The DiBenedetto relation from entropy continuity at the glass transition

1. Statement

A thermosetting resin has the glass transition temperature Tg0 before cure and Tg1 > Tg0 at full cure. Its conversion α, with 0 ≤ α ≤ 1, is the fraction of its epoxy groups that have reacted. At the glass transition the specific heat at constant pressure rises, on heating, by Δc0 > 0 in the uncured resin and by Δc1 > 0 in the fully cured network. Temperatures are absolute, heat capacities and entropies are per unit mass of resin, and ln is the natural logarithm. Define

λ = Δc1/Δc0,   ΔT = Tg1 − Tg0,   ℓ = ln(Tg1/Tg0),

f = λα/[1 − (1 − λ)α].   (1)

Let the partly cured resin be an ideal mixture of uncured resin and full network, let its entropy be continuous at the glass transition, and let the two heat capacity steps be independent of temperature. Its glass transition temperature Tg then obeys the logarithmic law

ln(Tg/Tg0)/ln(Tg1/Tg0) = λα/[1 − (1 − λ)α].   (2)

Linearising both logarithms gives the DiBenedetto relation. With TD written for the transition temperature that it predicts,

(TD − Tg0)/(Tg1 − Tg0) = λα/[1 − (1 − λ)α].   (3)

Three further results connect the two forms.

(a) With the same λ in both, the DiBenedetto temperature lies above the logarithmic one for 0 < α < 1, and over the whole range of conversion

0 ≤ TD − Tg ≤ ℓ²Tg1/8.   (4)

(b) If the heat capacity steps are inversely proportional to temperature instead of constant, entropy continuity gives (3) with no linearisation. In that case λ is the ratio of the two steps, each taken at the transition temperature of its own component.

(c) If the steps are constant, and λ in (3) is replaced by

λ′ = λ√(Tg0/Tg1),   (5)

the resulting temperature TR follows the logarithmic law within

|TR − Tg| ≤ ℓ²ΔT/96.   (6)

2. Premises

P1. Composition. The resin and hardener are in stoichiometric proportion, and no mass is lost during cure. The material is divided into units of equal mass, each consisting of one epoxy group with its share of the resin molecule and of the hardener. A unit is counted as component 0 (monomer, meaning the uncured blend) until its epoxy group has reacted, and as component 1 (network) afterwards. Since the units have equal masses, the mass fractions of the two components are 1 − α and α. The conversion is held fixed while the transition is crossed.

P2. Two states. The pressure is constant. Each component i = 0, 1 has a glassy state G and a liquid state L, where "liquid" denotes the state above the transition and includes the rubbery network. Each state has an entropy that is a smooth function of temperature and satisfies ds/dT = cp/T, with cp its specific heat. These functions, siG(T) and siL(T), are defined over the whole interval from Tg0 to Tg1. The glass of component 0 is thus continued above its transition, and the liquid of component 1 below its transition.

P3. Ideal mixing. In either state the entropy of the mixture is the mass-weighted sum of the entropies of the pure components in that state, plus a mixing term smix(α). This term is independent of temperature, is the same in the liquid and in the glass, and vanishes at α = 0 and α = 1.

P4. Entropy continuity. The glass transition is treated as sharp. For each composition, the two pure components included, it takes place at a temperature at which the liquid and the glass have equal entropy. The specific heat jumps there, and there is no latent heat.

P5. Constant steps. Let Ci(T) be the specific heat of liquid component i minus that of its glass. Between Tg0 and Tg1 it is a positive constant, Ci(T) = Δci.

P6. Inert filler. Any filler present leaves the entropy functions of the resin unchanged and has the same entropy whether the resin around it is liquid or glassy.

Equations (2), (4) and (6) hold under P1 to P6. Result (b) holds with P5 replaced by the premise P5′ of Section 6.

3. Derivation of the logarithmic law

Step 1. Entropy of the mixture. By P1 and P3 the entropies of the partly cured resin in its two states are

sL(α, T) = (1 − α)s0L(T) + αs1L(T) + smix(α),

sG(α, T) = (1 − α)s0G(T) + αs1G(T) + smix(α).

Subtraction removes the mixing term, because it is the same in both lines. With Δs = sL − sG for the mixture and Δsi = siL − siG for each component,

Δs(α, T) = (1 − α)Δs0(T) + αΔs1(T).   (7)

If a filler makes up a mass fraction w < 1 of the compound, its entropy drops out of the same subtraction by P6, and the difference per unit mass of compound is (1 − w)Δs. This vanishes at the same temperature as Δs. The factor 1 − w also multiplies both heat capacity steps and cancels from their ratio, so λ is the same whether the steps are referred to the mass of resin or to the mass of compound.

Step 2. Entropy difference of a pure component. By P2,

dΔsi/dT = Ci(T)/T.

By P4, applied to the pure component, Δsi vanishes at that component's own transition temperature Tgi. This fixes the constant of integration, so no absolute entropy is needed:

Δsi(T) = ∫ Ci(T′) dT′/T′, taken from Tgi to T.   (8)

With the constant steps of P5 the integral is

Δsi(T) = Δci ln(T/Tgi).   (9)

Step 3. Continuity for the mixture. By P4 the mixture has its transition where Δs(α, Tg) = 0. Inserting (9) in (7) gives

(1 − α)Δc0 ln(Tg/Tg0) + αΔc1 ln(Tg/Tg1) = 0.   (10)

For 0 < α < 1 this equation has one root between Tg0 and Tg1, and no second one. At T = Tg0 the monomer term is zero and the network term is negative, so Δs < 0. At T = Tg1 the network term is zero and the monomer term is positive, so Δs > 0. In between,

∂Δs/∂T = [(1 − α)Δc0 + αΔc1]/T > 0,

so the continuous function Δs crosses zero once. At the root, the positive entropy difference contributed by the monomer cancels the negative one contributed by the network.

Step 4. Solution. Refer both logarithms to Tg0 by writing

ln(Tg/Tg1) = ln(Tg/Tg0) − ℓ.

Substitute this in (10), divide by Δc0, and collect the terms in ln(Tg/Tg0):

[(1 − α) + λα] ln(Tg/Tg0) = λαℓ.

The bracket will be called D:

D = (1 − α) + λα = 1 − (1 − λ)α.

It is linear in α, equal to 1 at α = 0 and to λ at α = 1, and hence positive throughout. Division by Dℓ gives

ln(Tg/Tg0)/ℓ = λα/D = f,

which is (2). Solved for the temperature, it reads

Tg = Tg0 exp(ℓf),   or   ln Tg = (1 − f) ln Tg0 + f ln Tg1.   (11)

Thus Tg is the geometric mean of Tg0 and Tg1 with weights 1 − f and f. Multiplying the numerator and denominator of (1) by Δc0 shows what the weight is:

f = αΔc1/[(1 − α)Δc0 + αΔc1].

The denominator is the heat capacity step of the mixture, and f is the share of that step which belongs to the network.

4. Shape of the curve and its inverse

From (1), f = 0 at α = 0 and f = 1 at α = 1, so (2) and (3) both return Tg0 and Tg1 at the ends. Since 1 − f = (1 − α)/D, the weight satisfies

f/(1 − f) = λα/(1 − α)   (12)

for α < 1. Differentiating (1), with dD/dα = −(1 − λ), gives

df/dα = λ/D²,   d²f/dα² = 2λ(1 − λ)/D³.

The first derivative is positive, so Tg and TD both rise steadily with conversion. The second has the sign of 1 − λ. The DiBenedetto curve TD(α) is therefore convex for λ < 1, straight for λ = 1 and concave for λ > 1. For the logarithmic law, (11) gives

dTg/dα = ℓTg λ/D²,   d²Tg/dα² = ℓTg [d²f/dα² + ℓ(df/dα)²],

so that this curve is convex whenever λ ≤ 1. Its slopes at the two ends are

dTg/dα = λℓTg0 at α = 0,   dTg/dα = ℓTg1/λ at α = 1.   (13)

The corresponding slopes of the DiBenedetto curve are λΔT and ΔT/λ.

To find the conversion from a temperature, multiply (1) by D and collect the terms in α. This gives f = α[λ + (1 − λ)f], and so

α = f/[λ + (1 − λ)f].   (14)

A resin held at a cure temperature Tc between Tg0 and Tg1 is said to vitrify at the conversion at which its transition temperature reaches Tc. That conversion is (14) evaluated with

f = ln(Tc/Tg0)/ℓ for the logarithmic law,

f = (Tc − Tg0)/ΔT for the DiBenedetto relation.   (15)

For Tc > Tg1 there is no such conversion, because neither curve rises above Tg1.

5. Linearisation and its error

Step 5. The DiBenedetto form. Put u = (Tg − Tg0)/Tg0 and u1 = ΔT/Tg0, so that 0 ≤ u ≤ u1. Equation (2) becomes

ln(1 + u)/ln(1 + u1) = f.

For u1 ≪ 1, replace each logarithm by the first term of its series, ln(1 + u) ≈ u and ln(1 + u1) ≈ u1. The factor 1/Tg0 cancels between numerator and denominator, leaving

(Tg − Tg0)/(Tg1 − Tg0) ≈ f.

The temperature that satisfies this as an equality is TD of (3):

TD = Tg0 + fΔT = (1 − f)Tg0 + fTg1.   (16)

Linearisation thus replaces the weighted geometric mean by the arithmetic mean with the same weights.

Step 6. The first correction. Let θ be the reduced temperature given by the logarithmic law. From (11) and Tg1 = Tg0 exp(ℓ),

θ = (Tg − Tg0)/ΔT = [exp(ℓf) − 1]/[exp(ℓ) − 1].   (17)

The numerator expands as ℓf(1 + ℓf/2 + …) and the denominator as ℓ(1 + ℓ/2 + …). Their quotient is

θ = f − (ℓ/2)f(1 − f) + O(ℓ²).

The DiBenedetto relation θ = f is the limit ℓ → 0, and the first term it omits is negative and of first order in ℓ.

Step 7. A bound for any ℓ. Regard Tg = Tg0 exp(ℓf) as a function of f on the interval from 0 to 1. By (16), TD is the straight line through its two end points. The remainder theorem for linear interpolation, which applies to a twice differentiable function, states that the chord exceeds the function by f(1 − f)/2 times the second derivative at some intermediate point ξ. Hence

TD − Tg = (1/2)f(1 − f) ℓ²Tg0 exp(ℓξ),   0 < ξ < 1.

The factor Tg0 exp(ℓξ) lies between Tg0 and Tg1, so

(1/2)f(1 − f)ℓ²Tg0 ≤ TD − Tg ≤ (1/2)f(1 − f)ℓ²Tg1.   (18)

The lower bound is positive for 0 < α < 1, and f(1 − f) ≤ 1/4 turns the upper bound into (4). This proves (a). Because both curves rise with α and TD lies above Tg, the DiBenedetto relation reaches a given Tc at a lower conversion than the logarithmic law with the same λ.

Step 8. The largest difference. The derivative of TD − Tg with respect to f is ΔT − ℓTg, and its second derivative, −ℓ²Tg, is negative. The difference therefore has a single maximum, reached when Tg equals the logarithmic mean of the end temperatures,

Tm = ΔT/ℓ.

The weight at that point and the size of the maximum are

f* = ln(Tm/Tg0)/ℓ,   (TD − Tg)max = Tg0 + f*ΔT − Tm.   (19)

Neither expression contains λ. The ratio of the steps determines, through (14), the conversion at which the maximum occurs, and the two end temperatures determine its size.

6. Steps inversely proportional to temperature

Replace P5 by the following premise.

P5′. Between Tg0 and Tg1 the steps are Ci(T) = Δci Tgi/T, so that Δci is the step of component i at its own transition.

Equations (7) and (8) were obtained without P5 and still hold. The integral (8) is now

Δsi(T) = Δci Tgi (1/Tgi − 1/T) = Δci (T − Tgi)/T.

Insert this in (7), set Δs = 0, and multiply by T/Δc0:

(1 − α)(T − Tg0) + λα(T − Tg1) = 0.

With T − Tg1 = (T − Tg0) − ΔT this becomes

D(T − Tg0) = λαΔT.

The root is T = Tg0 + fΔT = TD, which proves (b). No expansion in ΔT/Tg0 has been made. The difference bounded in (18) can accordingly be read in two ways: as the error of linearisation under P5, or as the shift of the predicted transition when P5 is exchanged for P5′ at fixed Δc0 and Δc1.

7. The DiBenedetto form with a rescaled parameter

Return to P5, and fix a conversion 0 < α < 1. For any positive parameter Λ let

φ(Λ) = Λα/[1 − (1 − Λ)α].

Define λe as the parameter for which the DiBenedetto form passes through the point given by the logarithmic law, φ(λe) = θ. As in (12), this means θ/(1 − θ) = λeα/(1 − α). Dividing by (12) eliminates the conversion:

λe/λ = [θ/(1 − θ)] (1 − f)/f.

From (17),

θ/(1 − θ) = [exp(ℓf) − 1]/[exp(ℓ) − exp(ℓf)].

The numerator equals 2 exp(ℓf/2) sinh(ℓf/2), and the denominator equals 2 exp[ℓ(1 + f)/2] sinh[ℓ(1 − f)/2]. The exponentials leave the factor exp(−ℓ/2) = √(Tg0/Tg1). With g(x) = sinh(x)/x and λ′ from (5),

λe = λ′ g(ℓf/2)/g[ℓ(1 − f)/2].   (20)

At f = 1/2 the two factors g cancel and λe = λ′. The DiBenedetto curve with parameter λ′ therefore meets the logarithmic curve there, as well as at both ends.

To bound the difference elsewhere, note that the coefficient of x²ᵏ in the series of g is 1/(2k + 1)!, while in the series of exp(x²/6) it is 1/(6ᵏk!). The two agree at k = 0. On going from k to k + 1 the first denominator is multiplied by (2k + 2)(2k + 3), which is at least the factor 6(k + 1) that multiplies the second. Hence 1 ≤ g(x) ≤ exp(x²/6). Both arguments of g in (20) lie between 0 and ℓ/2, so both values of ln g lie between 0 and ℓ²/24, and

|ln(λe/λ′)| ≤ ℓ²/24.   (21)

Differentiation of φ gives

dφ/d(ln Λ) = φ(1 − φ) ≤ 1/4.

By the mean value theorem, |φ(λ′) − φ(λe)| is at most one quarter of the bound (21), that is ℓ²/96. Since TR = Tg0 + φ(λ′)ΔT and Tg = Tg0 + φ(λe)ΔT, multiplication by ΔT gives (6) and proves (c).

It follows that the meaning of the DiBenedetto parameter depends on the premise made for the steps. Under P5′, the parameter that carries (3) through a point of the curve is Δc1/Δc0. Under P5 it is λe, which is smaller than Δc1/Δc0 because θ < f, and which lies within the limits (21) of (Δc1/Δc0)√(Tg0/Tg1).

8. Numerical illustration: an anhydride-cured underfill

Consider a model anhydride-cured epoxy underfill that obeys P1 to P6 and has Tg1 = 415 K at full cure. The remaining parameters are assumed: Tg0 = 240 K for the uncured blend, and heat capacity steps Δc0 = 500 J/(kg K) and Δc1 = 300 J/(kg K) per unit mass of resin. The results below belong to this model. Its derived constants are

λ = 0.600,   ΔT = 175 K,   ℓ = 0.5476,   λ′ = 0.456.

At the conversion α = 0.8, equation (1) gives f = 0.7059, and (11) gives Tg = 353.3 K. At this temperature the monomer term of the entropy balance (10) is 38.7 J/(kg K) and the network term is −38.7 J/(kg K), and the two cancel. The DiBenedetto relation (16) gives TD = 363.5 K. The difference of 10.3 K lies between the bounds (18), which here are 7.5 K and 12.9 K.

The same formulas, together with the rescaled form TR, give the following values along the cure.

α      f        Tg (K)    TD (K)    TR (K)
0.20   0.130    257.8     262.8     257.9
0.40   0.286    280.6     290.0     280.8
0.60   0.474    311.1     322.9     311.1
0.80   0.706    353.3     363.5     353.1
0.95   0.919    397.1     400.9     396.9

By (19), the largest difference between TD and Tg is 11.9 K, below the bound of 15.6 K set by (4). It occurs at Tg = Tm = 319.6 K, where f* = 0.523 and, by (14), α = 0.646. The rescaled form is confined by (6) to within 0.55 K of the logarithmic law at every conversion, and its largest departure among the tabulated points is 0.21 K.

The end slopes (13) are 78.9 K and 379 K per unit conversion. One percentage point of conversion thus raises Tg by about 0.79 K at the start of cure and by about 3.8 K at its end, the final slope being 4.8 times the initial one.

For a cure temperature Tc = 390 K, equations (14) and (15) place vitrification at α = 0.929 according to the logarithmic law, and at the lower value α = 0.909 according to the DiBenedetto relation with the same λ. With constant heat capacity steps, the model underfill therefore becomes a glass at this cure temperature while 7.1 percent of its epoxy groups are still unreacted and its transition temperature is 25 K below that of the full network.

The DiBenedetto curve TD bows above the logarithmic curve Tg by up to 11.9 K and reaches the cure temperature at a lower conversion, while the rescaled curve TR stays within 0.55 K of Tg and can hardly be told from it. The three temperatures are plotted against α for Tg0 = 240 K and Tg1 = 415 K, with λ = 0.600 in Tg and TD and λ′ = 0.456 in TR. Each curve predicts vitrification where it crosses the horizontal line at Tc = 390 K.

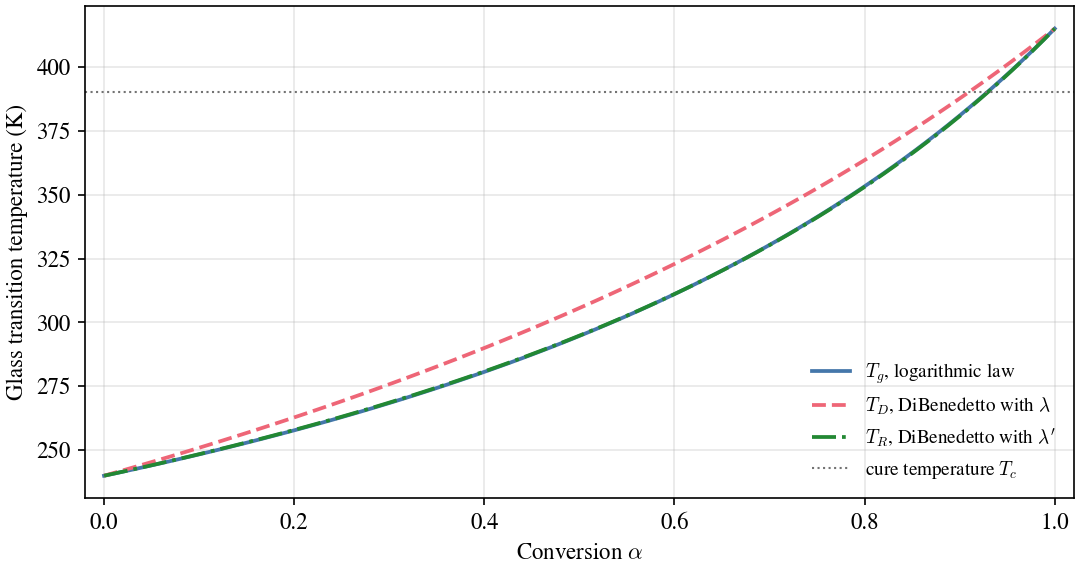

